Dear colleague,

The free energy of a straight island edge on a square lattice has a closed form, and a calculation with a very simple picture of the edge already gives it. Below I derive that form, prove that it agrees with the full lattice model below its critical temperature, and apply it to a model of Ag islands on Ag(100).

## 1. Premises and conventions

The adsorption sites on an fcc (100) surface form a square net. By [10] I mean the nearest-neighbour direction of this net. The premises are:

- Each site $i$ is empty or holds one atom, $n_i=0$ or $1$.
- Two atoms on nearest-neighbour sites contribute the energy $-|w|$. There is no other lateral interaction.
- The layer is in equilibrium at temperature $T$ and chemical potential $\mu$, measured from the free energy of one isolated adsorbed atom.

The energy that enters the Boltzmann factor is therefore

$$\mathcal H=-|w|\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i .$$

Put $n_i=(1+s_i)/2$ with $s_i=\pm1$. Each site belongs to four bonds, so up to a constant

$$\mathcal H=-\frac{|w|}{4}\sum_{\langle ij\rangle}s_is_j-\Big(|w|+\frac{\mu}{2}\Big)\sum_i s_i .$$

At $\mu=-2|w|$ the last term vanishes and the dense and dilute phases are related by the symmetry $s_i\to-s_i$. This is the coexistence condition, and I use it throughout. What remains is the Ising model with coupling $J=|w|/4$. I write

$$\kappa=\frac{J}{kT}=\frac{|w|}{4kT}.$$

A bond between an occupied and an empty site costs twice $J$, or $|w|/2$, more than a bond between like sites. Hence each unit of edge length costs $|w|/2$. The factor one half reflects that cutting one bond of energy $|w|$ creates two units of edge.

The quantity sought is $g$, the free energy per lattice spacing of a long edge whose mean direction is [10].

## 2. The solid-on-solid edge

In the solid-on-solid picture the edge is a sequence of integer heights $h_1,h_2,\dots$, one per lattice column. All sites below the edge are filled and all sites above it are empty, so there are no overhangs, vacancies or separate adatoms. An edge over $L$ columns has $L$ horizontal units and $\sum_i|m_i|$ vertical units, where $m_i=h_{i+1}-h_i$. Its energy is

$$E=\frac{|w|}{2}\Big(L+\sum_{i=1}^{L}|m_i|\Big).$$

The steps $m_i$ are independent. With $q=e^{-|w|/2kT}=e^{-2\kappa}$, the sum over one step is

$$\sum_{m=-\infty}^{\infty}q^{|m|}=1+\frac{2q}{1-q}=\frac{1+q}{1-q}=\coth\kappa .$$

The partition function with a free end is therefore $(e^{-2\kappa}\coth\kappa)^L$.

An edge along [10] must also satisfy $\sum_i m_i=0$. The steps have zero mean and the finite variance

$$\langle m^2\rangle=\frac{1-q}{1+q}\sum_m m^2q^{|m|}=\frac{2q}{(1-q)^2}=\frac{1}{2\sinh^2\kappa}.$$

Since $m=0$ and $m=1$ both occur, the local central limit theorem applies. The probability that the steps sum to zero falls as $L^{-1/2}$, and its logarithm divided by $L$ tends to zero. The constraint does not change the free energy per spacing, which is

$$\boxed{\,g=\frac{|w|}{2}-kT\ln\coth\frac{|w|}{4kT}\,}\qquad(1)$$

The first term is the energy of a straight edge. The second is the reduction due to steps in the edge.

## 3. The full lattice model

Now I drop the solid-on-solid restriction and allow every configuration of the $s_i$. Wrap the lattice on a cylinder with $M$ sites around it, $M$ even and at least 4, and $N$ rows along its axis, which is a [10] direction. In every row, multiply the coupling of one bond, between sites $M$ and 1, by $\tau=\pm1$.

For $\tau=-1$ the product of the bond signs around each row is $-1$, so an odd number of bonds per row is unsatisfied. This forces an edge to run along the cylinder. By mirror symmetry its mean direction is the axis. The edge free energy is the free energy added by the sign change:

$$\frac{g}{kT}=\lim_{M\to\infty}\lim_{N\to\infty}\frac1N\ln\frac{Z_{+}}{Z_{-}}=\lim_{M\to\infty}\ln\frac{\Lambda_+}{\Lambda_-},\qquad(2)$$

where $\Lambda_\pm$ is the largest eigenvalue of the row-to-row transfer matrix for $\tau=\pm1$.

**The transfer matrix.** The bonds between two rows give, for each site, the matrix

$$e^{\kappa}+e^{-\kappa}\sigma^x=\sqrt{2\sinh2\kappa}\;e^{\kappa^*\sigma^x},\qquad \tanh\kappa^*=e^{-2\kappa}.$$

The definition of $\kappa^*$ implies $\sinh2\kappa\,\sinh2\kappa^*=1$. This relation is symmetric in $\kappa$ and $\kappa^*$, so also $\tanh\kappa=e^{-2\kappa^*}$, that is,

$$2\kappa^*=\ln\coth\kappa.\qquad(3)$$

The symmetric transfer matrix is $V$ times the factor $(2\sinh2\kappa)^{M/2}$, with

$$V=e^{\kappa A/2}\,e^{\kappa^*\sum_j\sigma^x_j}\,e^{\kappa A/2},\qquad A=\sum_{j=1}^{M-1}\sigma^z_j\sigma^z_{j+1}+\tau\sigma^z_M\sigma^z_1 .$$

All its entries in the basis of row configurations are positive. By the Perron–Frobenius theorem the largest eigenvalue is nondegenerate and its eigenvector can be chosen positive. The operator $P=\prod_j\sigma^x_j$ reverses all spins and commutes with $V$. It maps this positive eigenvector to a positive eigenvector of the same eigenvalue, hence to itself. The search can thus be confined to $P=+1$.

**Fermions.** The Jordan–Wigner transformation introduces fermion operators $c_j$ through

$$\sigma^x_j=1-2c_j^\dagger c_j,\qquad \sigma^z_j=\prod_{l<j}(1-2c_l^\dagger c_l)\,(c_j^\dagger+c_j).$$

Then $P=+1$ means an even number of fermions, and

$$\sigma^z_j\sigma^z_{j+1}=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}),\qquad \sigma^z_M\sigma^z_1=-P\,(c_M^\dagger-c_M)(c_1^\dagger+c_1).$$

For $P=+1$ all bonds take the same form if $c_{M+1}=-\tau c_1$. The allowed wave numbers follow:

- $\tau=+1$: $e^{ikM}=-1$, so $k=\pm\pi/M,\pm3\pi/M,\dots$, and neither $0$ nor $\pi$ occurs.
- $\tau=-1$: $e^{ikM}=+1$, so $k=0,\pi$ and $\pm2\pi/M,\pm4\pi/M,\dots$

With $c_j=M^{-1/2}\sum_k e^{ikj}c_k$ and $n_k=c_k^\dagger c_k$, each pair $(k,-k)$ with $0<k<\pi$ contributes to $A$

$$2\cos k\,(n_k+n_{-k})+2i\sin k\,(c_k^\dagger c_{-k}^\dagger-c_{-k}c_k),$$

and to $\sum_j\sigma_j^x$ it contributes $2-2(n_k+n_{-k})$.

**One pair.** If exactly one of the two modes is filled, the contribution to $A$ is $2\cos k$ and that to $\sum_j\sigma^x_j$ is zero. The factor in $V$ is $e^{2\kappa\cos k}$, and it occurs twice. In the space spanned by the empty and the doubly filled state, with Pauli matrices $\rho$, the two contributions are

$$2\cos k+2B,\quad B=-\cos k\,\rho^z+\sin k\,\rho^y,\qquad\text{and}\qquad 2\rho^z .$$

The factor in $V$ is $e^{2\kappa\cos k}\,e^{\kappa B}e^{2\kappa^*\rho^z}e^{\kappa B}$. The product of the last three exponentials has determinant 1, because $B$ and $\rho^z$ are traceless. Its eigenvalues are therefore $e^{\pm\varepsilon_k}$ with $\varepsilon_k\ge 0$. Since $B^2=1$ and $\mathrm{Tr}\,B\rho^z=-2\cos k$, the trace gives

$$\cosh\varepsilon_k=\cosh2\kappa\cosh2\kappa^*-\sinh2\kappa\sinh2\kappa^*\cos k .$$

With $\sinh2\kappa\sinh2\kappa^*=1$ this becomes

$$\cosh\varepsilon_k=\cosh2(\kappa-\kappa^*)+1-\cos k.\qquad(4)$$

The prefactors $e^{2\kappa\cos k}$ multiply to 1 over all pairs, because $\sum2\cos k=0$ for either set of pairs.

**The largest eigenvalue for $\tau=+1$.** Every pair can take its largest factor $e^{\varepsilon_k}$. The corresponding states contain even numbers of fermions, as required. So

$$\Lambda_+=(2\sinh2\kappa)^{M/2}\exp\Big(\sum_{0<k<\pi}^{(+)}\varepsilon_k\Big).$$

**The largest eigenvalue for $\tau=-1$.** The modes $k=0$ and $k=\pi$ have no partner. Their factors are

| mode | empty | filled |
|---|---|---|
| $k=0$ | $e^{\kappa^*}$ | $e^{2\kappa-\kappa^*}$ |
| $k=\pi$ | $e^{\kappa^*}$ | $e^{-2\kappa-\kappa^*}$ |

The total fermion number must be even. There are three kinds of candidates:

- Both modes are empty and all pairs take $e^{\varepsilon_k}$. The two modes contribute $e^{2\kappa^*}$.
- Both modes are filled. They contribute $e^{-2\kappa^*}$, which is smaller.
- One mode is filled and one pair is singly occupied. That pair loses its factor $e^{\varepsilon_k}$, so relative to the full product of pair factors the best value is $e^{2\kappa-\varepsilon_k}$. By (4), $\varepsilon_k>2|\kappa-\kappa^*|$ for $k\neq0$, hence $e^{2\kappa-\varepsilon_k}<e^{2\kappa^*}$.

The first candidate wins:

$$\Lambda_-=(2\sinh2\kappa)^{M/2}\exp\Big(2\kappa^*+\sum_{0<k<\pi}^{(-)}\varepsilon_k\Big).$$

**The wide cylinder.** Extend (4) to $k=0$ and $k=\pi$, which gives $\varepsilon_0=2|\kappa-\kappa^*|$ and $\varepsilon_\pi=2(\kappa+\kappa^*)$. Let $S_\pm$ be the sums of $\varepsilon_k$ over all $M$ wave numbers of each set. Then

$$\ln\frac{\Lambda_+}{\Lambda_-}=\tfrac12(S_+-S_-)+\tfrac12(\varepsilon_0+\varepsilon_\pi)-2\kappa^*.$$

For $\kappa\ne\kappa^*$ the right side of (4) exceeds 1 for all real $k$, so $\varepsilon_k$ is a smooth periodic function with Fourier coefficients $a_r$ that decay faster than any power of $r$. Summing the Fourier series over the two sets gives

$$S_+-S_-=-2\sum_{p\ \mathrm{odd}}M a_{pM}\;\longrightarrow\;0\qquad(M\to\infty).$$

For $\kappa>\kappa^*$ one has $\tfrac12(\varepsilon_0+\varepsilon_\pi)=2\kappa$. Equations (2) and (3) then yield

$$\frac{g}{kT}=2\kappa-2\kappa^*=2\kappa-\ln\coth\kappa .\qquad(5)$$

With $\kappa=|w|/4kT$ this is equation (1). The configurations left out in the solid-on-solid picture thus leave the free energy of a [10] edge unchanged.

For $\kappa<\kappa^*$ one has $\tfrac12(\varepsilon_0+\varepsilon_\pi)=2\kappa^*$ instead, and the limit in (2) is zero. Equation (1) therefore represents the edge free energy of the full model for $\kappa>\kappa^*$.

## 4. Where the edge free energy vanishes

Let $\delta=2\kappa-\ln\coth\kappa$, the right side of (5). Its derivative

$$\frac{d\delta}{d\kappa}=2+\frac{2}{\sinh2\kappa}$$

is positive, so $\delta$ has at most one zero. Setting $\delta=0$ and $y=e^{2\kappa}$ gives $y=(y+1)/(y-1)$, or $y^2-2y-1=0$, with the positive root $y=1+\sqrt2$. Equivalently $\sinh2\kappa=1$, which is $\kappa=\kappa^*$. The temperature of the zero is

$$kT_c=\frac{|w|}{2\ln(1+\sqrt2)}.\qquad(6)$$

This is also the critical temperature of the layer. From $\Lambda_+$, the bulk free energy per site $f$ obeys, up to the constant dropped in Section 1,

$$-\frac{f}{kT}=\tfrac12\ln(2\sinh2\kappa)+\frac1{2\pi}\int_0^\pi\varepsilon_k\,dk,\qquad \cosh\varepsilon_k=\cosh\delta+1-\cos k .$$

For $\delta\neq0$ the integrand is analytic in $T$ for every $k$, and so is $f$. For small $\delta$ and $k$, $\varepsilon_k=\sqrt{\delta^2+k^2}$ up to terms of third order, whose second derivative with respect to $\delta$ stays bounded. The leading part integrates to

$$\int_0^{b}\sqrt{\delta^2+k^2}\,dk=\frac12\Big[b\sqrt{b^2+\delta^2}+\delta^2\ln\frac{b+\sqrt{b^2+\delta^2}}{|\delta|}\Big].$$

It contains $-\tfrac12\delta^2\ln|\delta|$, whose second derivative diverges at $\delta=0$. Since $\delta$ passes through zero with nonzero slope in $T$, the heat capacity diverges at $T_c$. The edge free energy and the distinction between the two phases disappear at the same temperature.

The approach to zero is linear. At $T_c$ the slope $d\delta/d\kappa$ equals 4, and $4kT_c\kappa_c=|w|$ with $\kappa_c=\kappa(T_c)$. To first order in $T_c-T$,

$$g=|w|\Big(1-\frac{T}{T_c}\Big).$$

## 5. A model of Ag islands on Ag(100)

Take the square net of Ag(100) sites with an assumed nearest-neighbour attraction $|w|=$ 0.2 eV, at $T=$ 600 K. The results below belong to this model, since they rest on the assumed $|w|$.

The reduced coupling is $\kappa=$ 0.967. Equation (6) gives $T_c=$ 1320 K, so the chosen temperature lies below $T_c$ and equation (1) applies. The two terms are

$$\frac{|w|}{2}=100\ \text{meV},\qquad kT\ln\coth\kappa=15.1\ \text{meV}.$$

The edge free energy is their difference, $g=$ 84.9 meV per lattice spacing. Steps in the edge thus lower its free energy by 15.1 percent of the straight-edge energy.

The plot below shows $g$ from equation (1) against temperature up to $T_c$, with $|w|$ held at 0.2 eV, together with the first-order form from Section 4. At low temperature $g$ stays close to the straight-edge energy $|w|/2$, and it then falls to zero at $T_c$. The linear form is tangent to $g$ there and increasingly overestimates it on cooling.

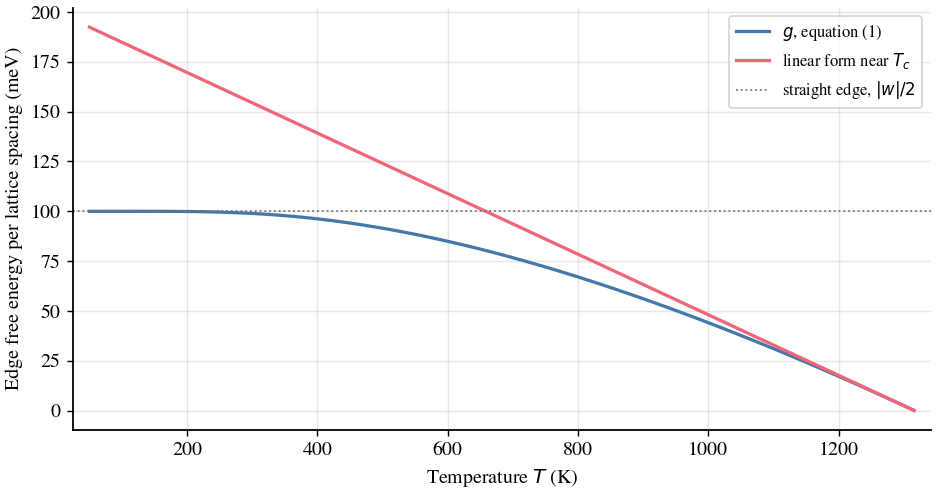

